## Problem 1. The conductivity tensor as a convolution

Parallel sheets of carriers share one in-plane electric field and lie normal to a magnetic field $B>0$ along $z$. All carriers have the charge $\zeta q_e$, where $q_e$ is the elementary charge and $\zeta$ is either $+1$ or $-1$. Each group obeys the steady-state Drude law $\mathbf v=\zeta\mu(\mathbf E+\mathbf v\times\mathbf B)$, with a mobility $\mu>0$ and a sheet density $n$ that do not depend on $B$. With an arbitrary reference mobility $\mu_0$, define

$$x=\ln(\mu/\mu_0),\qquad y=-\ln(\mu_0B).$$

The mobility spectrum $s(x)\ge0$ is defined so that $s(x)\,dx$ is the zero-field sheet conductance of the carriers in $dx$. Subscripts on vectors and tensors denote directions in the plane. Write $g=\sigma_{xx}$ and $h=\zeta\sigma_{xy}$ as convolutions with $s$.

**Solution.** For one group, put $G=nq_e\mu$ and $\beta=\mu B$. The sheet current $\mathbf j=\zeta q_en\mathbf v$ satisfies

$$j_x-\zeta\beta j_y=GE_x,\qquad j_y+\zeta\beta j_x=GE_y.$$

Solving for $j_x=\sigma_{xx}E_x+\sigma_{xy}E_y$ gives

$$g=\frac{G}{1+\beta^2},\qquad h=\frac{G\beta}{1+\beta^2}.$$

The currents of the groups add, and $\beta=e^{x-y}$. Hence

$$h(y)=\int_{-\infty}^{\infty}s(x)K(y-x)\,dx,\qquad K(u)=\tfrac12\operatorname{sech}u,$$

$$g(y)=\int_{-\infty}^{\infty}s(x)L(y-x)\,dx,\qquad L(u)=\frac{1}{1+e^{-2u}}.$$

A single mobility, which is a line $s=G\,\delta(x-x_0)$, thus gives a Hall peak of height $G/2$ at $\mu B=1$. The shape of this peak on the $y$ axis is the same for every mobility.

## Problem 2. The factor applied by inversion

Use the convention $\hat f(k)=\int f(u)e^{-iku}\,du$. Find the factor that recovers $\hat s(k)$ from $\hat h(k)$, and the condition number of the inversion on the band $|k|\le k_m$. Does inversion of $g$ avoid the growth of this factor?

**Solution.** Write $K=e^u/(1+e^{2u})$ and substitute $t=e^{2u}$. Euler's integral $\int_0^\infty t^{z-1}(1+t)^{-1}dt=\pi/\sin\pi z$, valid for $0<\operatorname{Re}z<1$, applies with $z=(1-ik)/2$:

$$\hat K(k)=\frac12\int_0^\infty\frac{t^{z-1}}{1+t}\,dt=\frac{\pi}{2\cosh(\pi k/2)}.$$

The convolution theorem gives $\hat h=\hat K\hat s$, so

$$\boxed{\hat s(k)=\frac2\pi\cosh\!\left(\frac{\pi k}{2}\right)\hat h(k).}\tag{1}$$

Since $\hat K$ has no zero, an error-free Hall curve known at all fields determines $s$ uniquely. An error in $\hat h$ is multiplied by the same factor, which approaches $e^{\pi|k|/2}/\pi$ at large $|k|$.

By Parseval's theorem, the convolution multiplies the root-integral-square norm of a spectrum confined to $|k|\le k_m$ by a number between $\hat K(k_m)$ and $\hat K(0)$. The condition number is the ratio of these extremes:

$$\kappa=\frac{\hat K(0)}{\hat K(k_m)}=\cosh\frac{\pi k_m}{2}.$$

It grows exponentially with the bandwidth.

The kernel $L$ does not decay as $u\to\infty$, so consider $dg/dy$, whose kernel is $L'=\tfrac12\operatorname{sech}^2u$. The same substitution gives a beta integral:

$$\widehat{L'}(k)=\int_0^\infty\frac{t^{-ik/2}}{(1+t)^2}\,dt=\Gamma\!\left(1-\frac{ik}{2}\right)\Gamma\!\left(1+\frac{ik}{2}\right)=\frac{\pi k/2}{\sinh(\pi k/2)}.$$

Integrating over $y$ divides the amplitude of a component with $k>0$ by $k$. Inversion of $g$ therefore multiplies amplitudes by $(2/\pi)\sinh(\pi k/2)$. This is the factor in (1) times $\tanh(\pi k/2)$, and it has the same exponential growth.

## Problem 3. Resolution at a given signal-to-noise ratio

Each measured conductivity has an error of magnitude at most $\varepsilon$, and nothing else is known about the error. Call a spectrum *compatible* with a measured curve if its own curve lies within $\varepsilon$ of it at every measured field.

Take the test spectrum $s=s_0(1+\cos kx)$ with $k>0$, and let all fields be accessible. Find the wave number $k_c$ from which on it is compatible with a flat Hall curve, and the mobility ratio $r_c$ of neighbouring maxima at $k_c$.

**Solution.** Because $K$ is even, the convolution multiplies a cosine by $\hat K(k)$:

$$h(y)=h_0\left[1+\frac{\cos ky}{\cosh(\pi k/2)}\right],\qquad h_0=\frac{\pi s_0}{2}.$$

Define the signal-to-noise ratio $R=h_0/\varepsilon=\pi s_0/(2\varepsilon)$ and take $R>1$. The ripple lies within the error when $\cosh(\pi k/2)\ge R$, so

$$k_c=\frac2\pi\operatorname{arcosh}R.$$

Neighbouring maxima are $2\pi/k$ apart in $x$. The resolution limit is therefore

$$\boxed{\ln r_c=\frac{2\pi}{k_c}=\frac{\pi^2}{\operatorname{arcosh}R}.}\tag{2}$$

For $R\to\infty$, $\operatorname{arcosh}R-\ln 2R\to0$, so $k_c$ grows logarithmically with $R$. In this limit each decade in $R$ adds $(2/\pi)\ln10=$ 1.47 to $k_c$. Since $\cosh2z=2\cosh^2z-1$, halving $\ln r_c$ requires raising $R$ to $2R^2-1$.

## Problem 4. A bound for every inversion of the Hall curve

The test spectrum of Problem 3 has infinite total conductance. Replace it by

$$s_\pm(x)=w(x)\left[1\pm\sin k(x-x_0)\right],\qquad w(x)=s_0\,e^{-(x-x_0)^2/2a^2},$$

with $a>0$ and $k>0$. Find a wave number $k_*$ from which on both spectra are compatible with the Hall curve of $w$, whatever the field range.

**Solution.** Both spectra are non-negative. The sine is odd about $x_0$, so both carry the conductance $G=\sqrt{2\pi}\,a s_0$. Their deviations from $w$ are $\pm\delta s$, with $\delta s=w\sin k(x-x_0)$. At wave number $p$,

$$|\widehat{\delta s}(p)|=\frac G2\left|e^{-a^2(p-k)^2/2}-e^{-a^2(p+k)^2/2}\right|.$$

The Fourier inversion formula gives $|\delta h(y)|\le(2\pi)^{-1}\int|\widehat{\delta s}|\,\hat K\,dp$. Bound the difference of the two Gaussians by their sum. They contribute equally because $\hat K$ is even. With $\hat K(p)\le\pi e^{-\pi p/2}$, which holds for all real $p$, completing the square gives

$$|\delta h(y)|\le\frac G2\int_{-\infty}^{\infty}e^{-a^2(p-k)^2/2-\pi p/2}\,dp=\pi s_0\exp\!\left(\frac{\pi^2}{8a^2}-\frac{\pi k}{2}\right).\tag{3}$$

With $R=\pi s_0/(2\varepsilon)$ as before, the right side is at most $\varepsilon$ for $k\ge k_*$, where

$$k_*=\frac2\pi\ln2R+\frac{\pi}{4a^2}.\tag{4}$$

The bound does not depend on $y$, so it holds on any field range. For $k\ge k_*$ one and the same measured Hall curve can come from $s_+$ or from $s_-$, although each vanishes where the other equals $2w$. No method working from that curve can decide between them, even if it imposes positivity and knows $G$. Ripples whose period corresponds to a mobility ratio of $r_*=e^{2\pi/k_*}$ or less are hidden in the Hall curve, and $k_*$ too grows logarithmically with $R$.

## Problem 5. A layer seen in a limited field range

A layer has the conductance $G$. Averages $\langle\cdot\rangle$ are taken with the weight $s/G$, and $\bar\mu=\langle\mu\rangle$. Bound the change in $g$ and $h$ when the layer is replaced by a single line with the same $G$ and $\bar\mu$. For the Gaussian spectrum $w$, compare the sheet densities of the two descriptions.

**Solution.** Combine the two components into

$$g+ih=G\left\langle\frac{1}{1-i\beta}\right\rangle.$$

With $\bar\beta=\bar\mu B$, use the identity

$$\frac1{1-i\beta}=\frac1{1-i\bar\beta}+\frac{i(\beta-\bar\beta)}{(1-i\bar\beta)^2}-\frac{(\beta-\bar\beta)^2}{(1-i\bar\beta)^2(1-i\beta)}.$$

The first term is the single line, and the second averages to zero. Every factor in the last denominator has modulus at least 1. The changes in $g$ and in $h$ are therefore each at most

$$D=GB^2\left(\langle\mu^2\rangle-\bar\mu^2\right).$$

For $w$, a Gaussian integral gives $\langle\mu^m\rangle=\mu_c^m e^{m^2a^2/2}$ with $\mu_c=\mu_0e^{x_0}$. Thus $\bar\mu=\mu_ce^{a^2/2}$ and

$$D=G(\bar\mu B)^2\left(e^{a^2}-1\right).\tag{5}$$

The sheet density is $(G/q_e)\langle1/\mu\rangle$, so

$$n_{\rm line}=\frac{G}{q_e\bar\mu},\qquad n_{\rm Gauss}=n_{\rm line}\,e^{a^2}.\tag{6}$$

## Problem 6. An AlGaN/GaN heterostructure with a slow parallel layer

A model of the heterostructure contains two electron populations ($\zeta=-1$) that obey the premises of Problem 1. All of the following parameters are assumed, so the results are those of the model.

- The channel is a single line with $n_1=$ 10¹³ cm⁻² and $\mu_1=$ 1500 cm²/(V s).
- The slow layer has the Gaussian spectrum $w$, with $G_2=$ 5 × 10⁻⁵ S, $\bar\mu_2=$ 50 cm²/(V s) and $a=$ 1.
- The error bound on both conductivities is $\varepsilon=$ 10⁻⁶ S.

The field runs from 0 to $B_{\max}=$ 15 T.

(a) Locate the Hall peaks of lines at $\mu_1$ and $\bar\mu_2$.

(b) Evaluate the Hall-curve results (2) and (4) for structure in the slow layer, also for errors smaller by one, two and three decades. What error is needed before a ripple with the mobility ratio $r=$ 2 can show in the Hall curve?

(c) Do $g$ and $h$ in this field range fix the density of the slow layer?

**Solution.** (a) The channel has $G_1=n_1q_e\mu_1=$ 0.00240 S. Its Hall peak lies at $1/\mu_1=$ 6.67 T, inside the range. A line at $\bar\mu_2$ peaks at 200 T, outside the range, and $\bar\mu_2B_{\max}=$ 0.0750.

(b) The conductivities are linear in $s$, so the channel cancels when two spectra of the slow layer are compared. The peak height of the slow spectrum is $s_0=G_2/(\sqrt{2\pi}\,a)=$ 1.99 × 10⁻⁵ S. Equation (2) gives the limit for a uniform ripple of this height, and (4) gives a wave number that is sufficient to hide the localized ripple in the Hall curve.

| $\varepsilon$ (S) | $R$ | $k_c$ | $r_c$ | $k_*$ | $r_*$ |
|---|---|---|---|---|---|
| 10⁻⁶ | 31.3 | 2.63 | 10.9 | 3.42 | 6.28 |
| 1 × 10⁻⁷ | 313 | 4.10 | 4.63 | 4.89 | 3.62 |
| 1 × 10⁻⁸ | 3130 | 5.57 | 3.09 | 6.35 | 2.69 |
| 1 × 10⁻⁹ | 3.13 × 10⁴ | 7.03 | 2.44 | 7.82 | 2.23 |

Three decades in the error shorten the hidden period $\ln r_*$ by a factor of 2.29. Uniform ripples with $r\le r_c$ and localized ripples with $r\le r_*$ stay hidden in the Hall curve on any part of the field axis, including the range up to $B_{\max}$.

Setting $k=2\pi/\ln r$ in (3) gives a necessary condition for the ripple to leave the error band:

$$\varepsilon<\pi s_0\exp\!\left(\frac{\pi^2}{8a^2}-\frac{\pi^2}{\ln r}\right).$$

For $r=$ 2 the right side is 1.41 × 10⁻¹⁰ S, a fraction 5.74 × 10⁻⁸ of the total conductance $G_1+G_2$.

Equations (2) and (4) turn each error bound into a mobility ratio up to which a ripple stays hidden in the Hall curve, and the figure shows these ratios $r_c$ and $r_*$ against $\varepsilon$ for $s_0=$ 1.99 × 10⁻⁵ S and $a=$ 1. Both curves flatten toward small errors, so each further decade gains less resolution than the one before. The curve $r_*$ falls to $r=$ 2 only at $\varepsilon=$ 1.41 × 10⁻¹⁰ S, which lies 3.9 decades below the assumed error.

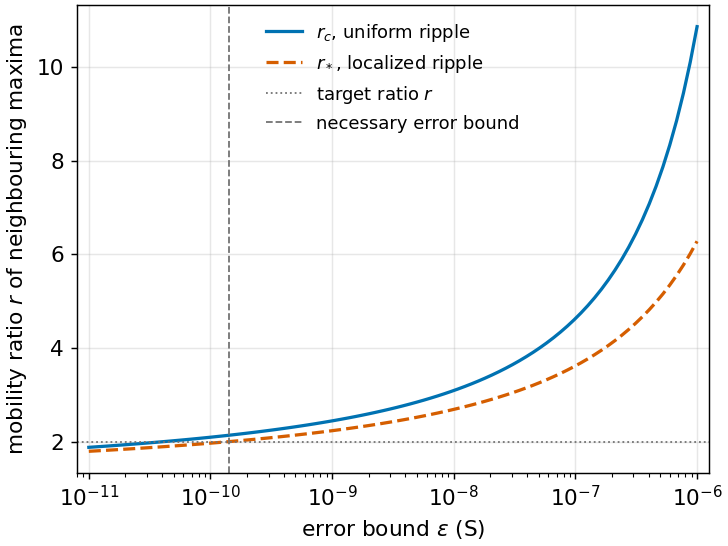

(c) At $B_{\max}$ a line with $G_2$ and $\bar\mu_2$ contributes 4.97 × 10⁻⁵ S to $g$ and 3.73 × 10⁻⁶ S to $h$. Both contributions exceed $\varepsilon$. By (5), the Gaussian layer differs from this line by at most 4.83 × 10⁻⁷ S over the whole range, which is less than $\varepsilon$. Both descriptions are thus compatible with the same measured $g$ and $h$.

By (6), their sheet densities are $n_{\rm line}=$ 6.24 × 10¹² cm⁻² and $n_{\rm Gauss}=$ 1.70 × 10¹³ cm⁻². At the assumed error, these data cannot distinguish a sharp slow layer from one of width $a=$ 1, and they admit densities that differ by a factor of 2.72.